\subsection*{Linear dissolution of a buried oxide through thin silicon}

\paragraph{Problem.}
Two hydrophilically bonded silicon wafers enclose an oxide of thickness $x_0=4$~nm. The top layer is etched through a mask to $L_w=100$~nm in windows and keeps $L_m=400$~nm in the masked regions. The mask is stripped and the stack is annealed at constant temperature. The assumed model parameters are the oxygen diffusivity $D=3 \times 10^{-10}$~cm$^2$/s and solubility $C_s=5 \times 10^{17}$~cm$^{-3}$ in silicon, the oxygen atom density $N_{\mathrm O}=4.4 \times 10^{22}$~cm$^{-3}$ in SiO$_2$, and the atom density $N_{\mathrm{Si}}=5 \times 10^{22}$~cm$^{-3}$ of silicon.

Take diffusion to be one-dimensional in each region, with $C_s\ll N_{\mathrm O}$. The oxygen concentration is $C_s$ at the oxide and zero at the oxide-free outer surface. The substrate is saturated and takes up no oxygen. Find (a) the thinning rates, (b) the time to clear the windows and the oxide then left elsewhere, and (c) the separate corrections for the initial transient and for silicon consumption.

\paragraph{Result.}
For quasi-steady diffusion through silicon of constant thickness $L$, the oxide thickness $x$ falls linearly until it vanishes:
\begin{equation}\label{eq:rate}
x(t)=x_0-vt,\qquad v=\frac{DC_s}{N_{\mathrm O}L}.
\end{equation}
In the model the windows clear after $1170$~s, leaving $3$~nm of oxide in the masked regions.

\paragraph{Solution.}
(a) Let $z$ run from the oxide ($z=0$) to the outer surface ($z=L$). The steady form of $\partial_tC=D\,\partial_z^2C$ and the boundary values give the concentration and outward flux
\begin{equation}
C=C_s\left(1-\frac zL\right),\qquad J=-D\,\partial_zC=\frac{DC_s}{L}.
\end{equation}
The oxide holds $N_{\mathrm O}x$ oxygen atoms per unit area, so $N_{\mathrm O}\,dx/dt=-J$. Integration at constant $L$ proves Eq.~\eqref{eq:rate}. Write $v=K/L$, with
\begin{equation}
K=\frac{(3 \times 10^{-10}\ \mathrm{cm^2/s})(5 \times 10^{17}\ \mathrm{cm^{-3}})}{4.4 \times 10^{22}\ \mathrm{cm^{-3}}}=0.341\ \mathrm{nm^2/s}.
\end{equation}
The rates are $v_w=0.00341$~nm/s in the windows and $v_m=8.52 \times 10^{-4}$~nm/s in the masked regions.

(b) The windows clear at
\begin{equation}
t_w=\frac{x_0L_w}{K}=\frac{(4\ \mathrm{nm})(100\ \mathrm{nm})}{0.341\ \mathrm{nm^2/s}}=1170\ \mathrm{s}.
\end{equation}
The masked regions then retain
\begin{equation}
x_m=x_0-v_mt_w=x_0\left(1-\frac{L_w}{L_m}\right)=3\ \mathrm{nm},
\end{equation}
independent of $D$, $C_s$ and $N_{\mathrm O}$.

The oxide thins linearly in both regions, but 4 times faster in the windows, so they clear while $x_m=3$~nm remains in the masked regions. The curves show $x(t)$ from Eq.~\eqref{eq:rate} for $x_0=4$~nm, with the silicon thickness held at $L_w=100$~nm and $L_m=400$~nm. A patterned oxide survives only between $t_w$ and $x_0L_m/K=4690$~s, when the masked regions clear as well.

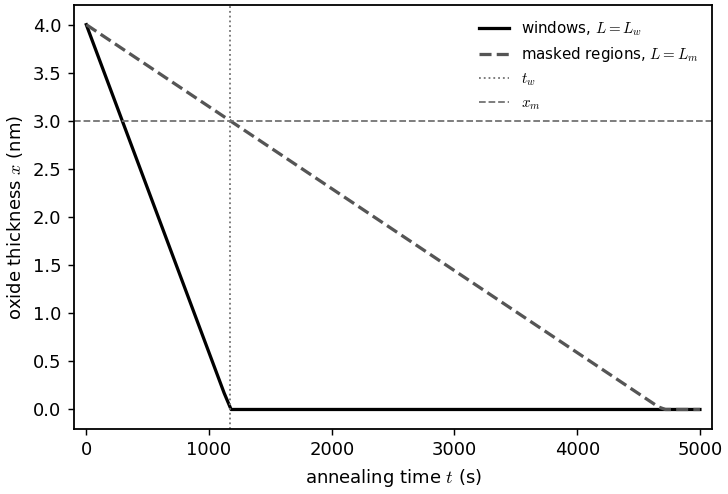

(c) For an initially oxygen-free layer of fixed thickness, expanding the steady profile in sines gives
\begin{equation}
C=C_s\left[1-\frac zL-\frac2\pi\sum_{n=1}^\infty\frac1n\sin\frac{n\pi z}{L}\,e^{-n^2t/\tau}\right],\qquad \tau=\frac{L^2}{\pi^2D}.
\end{equation}
The flux at $z=0$ exceeds its steady value by $(2DC_s/L)\sum_n e^{-n^2t/\tau}$. Integrating over all times, with $\sum_n n^{-2}=\pi^2/6$, bounds the extra oxide loss by
\begin{equation}
\delta x=\frac{2DC_s\tau}{N_{\mathrm O}L}\,\frac{\pi^2}{6}=\frac{C_sL}{3N_{\mathrm O}}.
\end{equation}
Both $\tau$ and $\delta x$ are larger in the masked regions, where $\tau=0.540$~s and $\delta x=0.00152$~nm. These are below a thousandth of $t_w$ and $x_0$, respectively.

For the silicon balance, let oxygen leave as volatile SiO. Each dissolved SiO$_2$ unit adds one silicon atom to the layer at the inner interface, and its two oxygen atoms remove two at the outer surface. After an oxide loss $s=x_0-x$, the window thickness is therefore $L_w-\gamma s$, where $\gamma=N_{\mathrm O}/(2N_{\mathrm{Si}})=0.44$. The quasi-steady rate becomes $ds/dt=K/(L_w-\gamma s)$, and for $\gamma x_0<L_w$ the clearing time is
\begin{equation}
t_w'=\int_0^{x_0}\frac{L_w-\gamma s}{K}\,ds=t_w\left(1-\frac{\gamma x_0}{2L_w}\right)=1160\ \mathrm{s}.
\end{equation}
Silicon consumption thus shortens the clearing time by $0.88$\,\% of $t_w$.